# Forbidden pitch at twice the design pitch of a dipole

**The result.** Two small poles tilt the illumination by $\pm s$, with $s=\lambda/(2p_0)$ for the design pitch $p_0$. For a grating of pitch $p>p_0$, write $g=\lambda/p$. The paraxial defocus phase between the zeroth order and the first order on the far side of the axis is

$$\Phi(g)=\frac{\pi z}{\lambda}\,g(2s-g).$$

Its magnitude peaks at $p=2p_0$. If $NA/2<s\le NA$, the fundamental of the image at that pitch is proportional to $\cos(\pi s^2z/\lambda)$. It first vanishes, in air, at $|z|=\lambda/(2s^2)$.

## Comments on the conventions

**"Tilt."** The number $s$ is the sine of the angle between the undiffracted beam and the optical axis, measured on the image side. Lengths on the mask are divided by the reduction ratio, so $x$, $p$ and $p_0$ are image-side lengths. In the pupil, a pole sits at the fraction $s/NA$ of the radius.

**"Defocus."** The distance $z$ is measured in air from best focus, positive along the propagation. The time factor is $e^{-i\omega t}$ and $k=2\pi/\lambda$. A plane wave of direction sine $u$ is therefore $\exp[ik(ux+z\sqrt{1-u^2})]$.

**"Order."** The mask is a thin grating with lines along $y$ and transmission

$$t(x)=\sum_n a_n e^{2\pi i nx/p}.$$

It is real and even about $x=0$, so the $a_n$ are real and $a_{-n}=a_n$. The pole at $+s$ sends order $n$ to $u_n=s+ng$. The pupil transmits orders with $|u_n|\le NA$ by the factor 1 and blocks the others. The electric field lies along $y$ in every order, so fields add as scalars.

**"Fundamental."** The poles are mutually incoherent and equally bright, so the image is the mean of their two intensities. Write it as $I(x)=\sum_m I_m e^{2\pi i mx/p}$. The fundamental is $I_1$.

## First derivation: the phases of the orders

**1. Which phase counts.** Take the pole at $+s$. Order 0 travels at sine $s$ and order $-1$ at $s-g$. Over a distance $z$, order $-1$ gains on order 0 the phase

$$\Phi_{\rm pw}(g)=kz\left[\sqrt{1-(s-g)^2}-\sqrt{1-s^2}\right].$$

A phase shared by both orders drops out of the intensity, so this difference is what defocus does to their interference.

**2. Why the peak needs no expansion.** The pitches $p>p_0$ correspond to $0<g<2s$. There $|s-g|<s$, so order $-1$ passes the pupil whenever order 0 does, and the bracket is positive. The second root does not depend on $g$. The first root is at most 1, and it equals 1 when $s-g=0$ and for no other $g$. The peak of $|\Phi_{\rm pw}|$ is therefore at

$$g=s,\qquad p=\frac{\lambda}{s}=2p_0.$$

At the worst pitch, the first order runs along the axis while the zeroth order keeps its full tilt. At the design pitch $g=2s$, the two orders run at $\pm s$ and their phase difference is zero.

**3. Where the quadratic form comes from.** For small $u$, $\sqrt{1-u^2}\to1-u^2/2$. Then

$$\Phi=\frac{kz}{2}\left[s^2-(s-g)^2\right]=\frac{\pi z}{\lambda}g(2s-g).$$

The square $(s-g)^2$ vanishes at $g=s$, so the paraxial peak is at the same pitch. Its value is

$$\varphi=\frac{\pi s^2z}{\lambda}.$$

**4. Which orders pass at $p=2p_0$.** With $g=s$, the sines from the pole at $+s$ are:

| Order | $+1$ | $0$ | $-1$ | $-2$ | $-3$ |
|---|---|---|---|---|---|
| Sine | $2s$ | $s$ | $0$ | $-s$ | $-2s$ |

The condition $s\le NA$ admits the middle three. The condition $s>NA/2$ means $2s>NA$, which blocks orders $+1$ and $-3$. Orders further out have larger $|u_n|$ and are blocked too.

**5. The field, with order $-2$ kept.** Let $K=2\pi/p=ks$. In the paraxial form, the pole at $+s$ gives

$$E_+=e^{ikz}\left[a_1+e^{-i\varphi}\left(a_0e^{iKx}+a_2e^{-iKx}\right)\right].$$

Orders 0 and $-2$ carry the same defocus phase because their sines differ in sign alone. The pole at $-s$ gives the mirror image, $E_-(x)=E_+(-x)$.

**6. Where the cosine comes from.** The terms in $|E_+|^2$ that vary as $e^{iKx}$ have the coefficient

$$a_0a_1e^{-i\varphi}+a_1a_2e^{i\varphi}.$$

The first term pairs order 0 with order $-1$, and the second pairs order $-1$ with order $-2$. Reversing $x$ gives, for the other pole, $a_0a_1e^{i\varphi}+a_1a_2e^{-i\varphi}$. The mean of the two is

$$I_1=a_1(a_0+a_2)\cos\varphi=a_1(a_0+a_2)\cos\frac{\pi s^2z}{\lambda}.$$

For $a_1(a_0+a_2)\ne0$, the first zero as $|z|$ grows is at $|\varphi|=\pi/2$:

$$|z|=z_0=\frac{\lambda}{2s^2}=\frac{2p_0^2}{\lambda}.$$

**7. Why both poles are needed.** Let lines and spaces be equal, so that $a_2=0$. One pole then gives

$$|E_+|^2=a_0^2+a_1^2+2a_0a_1\cos(Kx-\varphi).$$

Its fringes keep their depth and move by $\varphi/K=sz/2$. The other pole moves its fringes by $-sz/2$. At $z_0$, each set has moved by $sz_0/2=\lambda/(4s)=p/4$. The two sets are then half a pitch apart, and their modulations cancel.

## Second derivation: transport of the mutual intensity

**1. What replaces the orders' phases.** This route follows a correlation between two points of the image plane. Write the field of a pole as $E=e^{ikz}\psi$ and define

$$J(x_1,x_2;z)=\langle\psi(x_1,z)\,\psi^*(x_2,z)\rangle,$$

where the brackets denote the mean over the two poles. The intensity is $J$ at $x_1=x_2$.

**2. The equation that $J$ obeys.** The parabolic wave equation is $\partial_z\psi=(i/2k)\,\partial_x^2\psi$. Applied to $\psi(x_1)$, and in conjugate form to $\psi^*(x_2)$, it gives

$$\partial_zJ=\frac{i}{2k}\left(\partial_{x_1}^2-\partial_{x_2}^2\right)J.$$

Now use the midpoint $X=(x_1+x_2)/2$ and the separation $\Delta=x_1-x_2$. Then $\partial_{x_1}=\tfrac12\partial_X+\partial_\Delta$ and $\partial_{x_2}=\tfrac12\partial_X-\partial_\Delta$. The difference of their squares is $2\partial_X\partial_\Delta$, so

$$\partial_zJ=\frac{i}{k}\,\partial_X\partial_\Delta J.$$

**3. Why defocus becomes a shift.** A tilted pole multiplies a periodic field by $e^{iksx}$. In $J$ this factor becomes $e^{iks\Delta}$, which leaves $J$ periodic in $X$. Hence $J=\sum_mJ_m(\Delta,z)\,e^{2\pi i mX/p}$. Since $(2\pi/p)/k=g$,

$$\partial_zJ_m=-mg\,\partial_\Delta J_m,\qquad J_m(\Delta,z)=J_m(\Delta-mgz,0).$$

At $\Delta=0$ and $m=1$ this reads

$$I_1(z)=J_1(-gz,0).$$

The fundamental at defocus $z$ is the first harmonic of the correlation in focus, taken between points a distance $g|z|$ apart.

**4. The peak as a product with a fixed sum.** For one pole and the pair of orders 0 and $-1$, the field in focus is $e^{iksx}(a_0+a_1e^{-2\pi ix/p})$. Its correlation has the first harmonic

$$a_0a_1\exp\left[ik\left(s-\frac g2\right)\Delta\right].$$

Setting $\Delta=-gz$ gives the phase $-kgz(s-g/2)=-\pi zg(2s-g)/\lambda$, which is $-\Phi$. For $p>p_0$, the factors $g$ and $2s-g$ are positive and have the fixed sum $2s$. By the inequality of arithmetic and geometric means, their product is at most $s^2$, with equality when $g=2s-g$. This gives $g=s$ and $p=2p_0$ again. A longer pitch shortens the separation $g|z|$, while a pitch nearer $p_0$ lowers the mean tilt $s-g/2$; the peak balances the two.

**5. The correlation in focus at $p=2p_0$.** Under $NA/2<s\le NA$, the fields in focus are $\psi_\pm=A\pm iB$, with

$$A(x)=a_1+(a_0+a_2)\cos Kx,\qquad B(x)=(a_0-a_2)\sin Kx.$$

In the mean over the poles the cross terms cancel, and

$$J(x_1,x_2;0)=A(x_1)A(x_2)+B(x_1)B(x_2).$$

The product $B(x_1)B(x_2)$ contains $\cos K\Delta$ and $\cos2KX$, hence no first harmonic in $X$. The same holds for the product of the two cosines in $AA$. What remains is

$$a_1(a_0+a_2)(\cos Kx_1+\cos Kx_2)=2a_1(a_0+a_2)\cos KX\cos\frac{K\Delta}{2}.$$

Therefore $J_1(\Delta,0)=a_1(a_0+a_2)\cos(K\Delta/2)$.

**6. The zero as half a pitch.** At this pitch $g=s$, so $\Delta=-sz$ and

$$I_1(z)=a_1(a_0+a_2)\cos\frac{Ksz}{2}=a_1(a_0+a_2)\cos\frac{\pi s^2z}{\lambda}.$$

The sum $\cos Kx_1+\cos Kx_2$ vanishes for every midpoint when the points are half a pitch apart. This requires $s|z|=p/2=\lambda/(2s)$, or $|z|=\lambda/(2s^2)$.

## What each route assumes

**Shared premises.** Both routes use:

- two mutually incoherent point poles of equal brightness at $\pm s$;
- a thin mask with real, even transmission, whose order amplitudes do not depend on the tilt;
- a pupil without aberrations, and electric fields along the lines;
- air throughout the distance $z$;
- $NA/2<s\le NA$ for the cosine law.

**The first route.** It assumes that each order is a plane wave and that its phase can be followed separately. The position of the peak needs no small angles. The quadratic phase and $z_0$ do. Without the expansion, the phase at $p=2p_0$ is $kz(1-\sqrt{1-s^2})$, and the fundamental first vanishes at

$$z_{\rm pw}=\frac{\lambda}{4\left(1-\sqrt{1-s^2}\right)}=z_0\,\frac{1+\sqrt{1-s^2}}{2}.$$

The second form follows from $s^2=(1-\sqrt{1-s^2})(1+\sqrt{1-s^2})$. The last factor is below 1, so the plane-wave zero lies closer to focus than $z_0$.

**The second route.** It assumes small angles from the start, through the parabolic equation, and so yields $z_0$ but not $z_{\rm pw}$. Its shift rule does not depend on the number or shape of the poles. These enter through the correlation in focus.

**"Small poles."** Let each pole cover the tilts $s+\delta$ uniformly for $|\delta|\le\eta$, with its mirror image on the other side. Require $s+\eta\le NA$ and $2s-\eta>NA$, so that the same three orders pass from every point. In the paraxial form at $p=2p_0$, both pairs of neighbouring orders acquire the common factor $e^{-2\pi izs\delta/\lambda}$. Its mean over the pole gives

$$I_1=a_1(a_0+a_2)\cos\varphi\;\frac{\sin\beta}{\beta},\qquad\beta=\frac{2\pi zs\eta}{\lambda}.$$

The new factor first vanishes at $|z|=\lambda/(2s\eta)$. Since $\eta\le NA-s<s$, this lies beyond $z_0$. Pole width lowers the fundamental between focus and $z_0$ but leaves its first zero in place.

**If $s\le NA/2$.** Take equal lines and spaces, for which $a_n=0$ at every even $n\ne0$. Order $+1$ now passes at sine $2s$ and interferes with order 0 at the phase difference $3\varphi$. No other new pair of neighbouring orders has two nonzero amplitudes. Hence

$$I_1=a_0a_1(\cos\varphi+\cos3\varphi)=2a_0a_1\cos\varphi\cos2\varphi.$$

The first zero moves to $|z|=\lambda/(4s^2)$, half of $z_0$. The condition $s>NA/2$ therefore decides which formula applies.

## Comments on the word "forbidden"

**A comparison between pitches.** Keep $s>NA/2$ and equal lines and spaces, so that $a_0=1/2$ and $a_1=1/\pi$ at every pitch. For $p_0\le p<\lambda/(NA-s)$, order $+1$ is blocked because $s+g>NA$. Orders 0 and $-1$ are then the one pair of neighbours that passes with two nonzero amplitudes, and

$$I_1=a_0a_1\cos\Phi(g).$$

For $0<|z|\le z_0$, the phase stays within $\pm\pi/2$, where a larger magnitude means a smaller cosine. Within this range of pitches, $2p_0$ thus has the smallest fundamental at each such defocus.

**Pitches in pairs.** The phase is unchanged when $g$ is replaced by $2s-g$. With $s>NA/2$ and equal lines and spaces, two pitches $p$ and $p'$ with $1/p+1/p'=1/p_0$, both below $\lambda/(NA-s)$, therefore lose the same fraction of their fundamental. The pitch $2p_0$ is its own partner.

**What is left at the zero.** For general $a_2$, the paraxial image at $p=2p_0$ is

$$I=a_0^2+a_1^2+a_2^2+2a_1(a_0+a_2)\cos\varphi\cos Kx+2a_0a_2\cos2Kx.$$

With equal lines and spaces, the image at $z_0$ is uniform. If clear spaces fill one quarter of the pitch instead, then $a_0=1/4$, $a_1=\sqrt2/(2\pi)$ and $a_2=1/(2\pi)$. The second harmonic survives at $z_0$ with a contrast of 0.575, where contrast is $(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$. The image then repeats every $p/2=p_0$, and the centre of an opaque line is as bright as the centre of a space.

## Numbers for an i-line dipole

The model system has an assumed i-line wavelength of 365 nm, a numerical aperture of 0.50 and a design pitch of 480 nm. The tilt is $s=$ 0.380, which lies between $NA/2$ and $NA$. The poles sit at 0.760 of the pupil radius.

At the test pitch of 960 nm, twice the design pitch, the paraxial fundamental vanishes at $z_0=$ 1260 nm. The plane-wave phases place the zero at 1220 nm.

The table gives the paraxial phase and the fundamental relative to focus at a defocus of 800 nm, for equal lines and spaces. All four pitches lie below the limit $\lambda/(NA-s)=$ 3050 nm.

| Pitch (nm) | $\Phi$ (rad) | $I_1(z)/I_1(0)$ |
|---|---|---|
| 480 | 0 | 1 |
| 720 | 0.885 | 0.633 |
| 960 | 0.995 | 0.544 |
| 1440 | 0.885 | 0.633 |

The second and fourth rows agree because their pitches are partners. The third row holds the smallest fundamental, at $p=2p_0$.

How does the loss of the fundamental vary with pitch as the defocus grows? The plot shows the paraxial $I_1(z)/I_1(0)$ for equal lines and spaces at defocus 400 nm, 800 nm and $z_0$, with the wavelength held at 365 nm, the numerical aperture at 0.50 and the design pitch at 480 nm. Each curve falls steeply from the design pitch to its minimum at $2p_0$ and recovers slowly towards longer pitches; the minimum deepens with defocus and reaches zero at $z_0$.

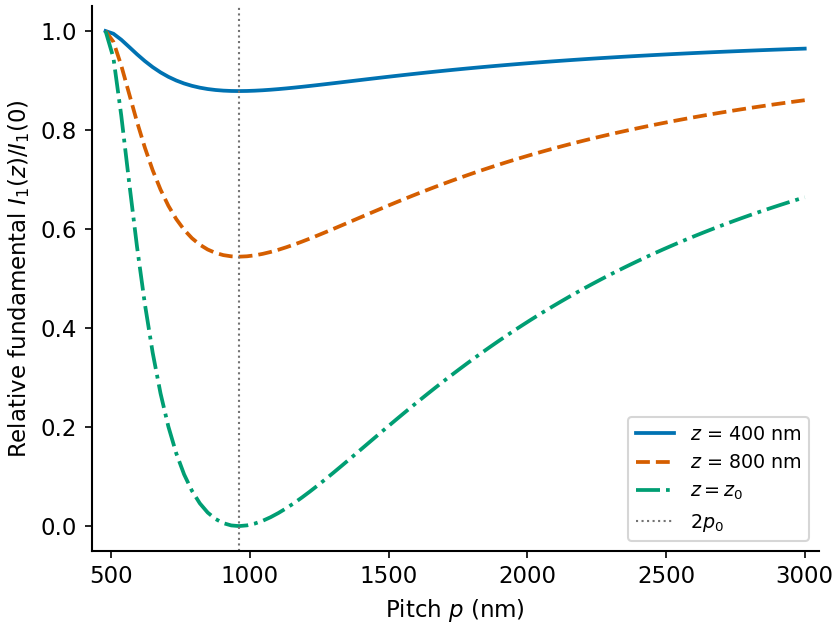

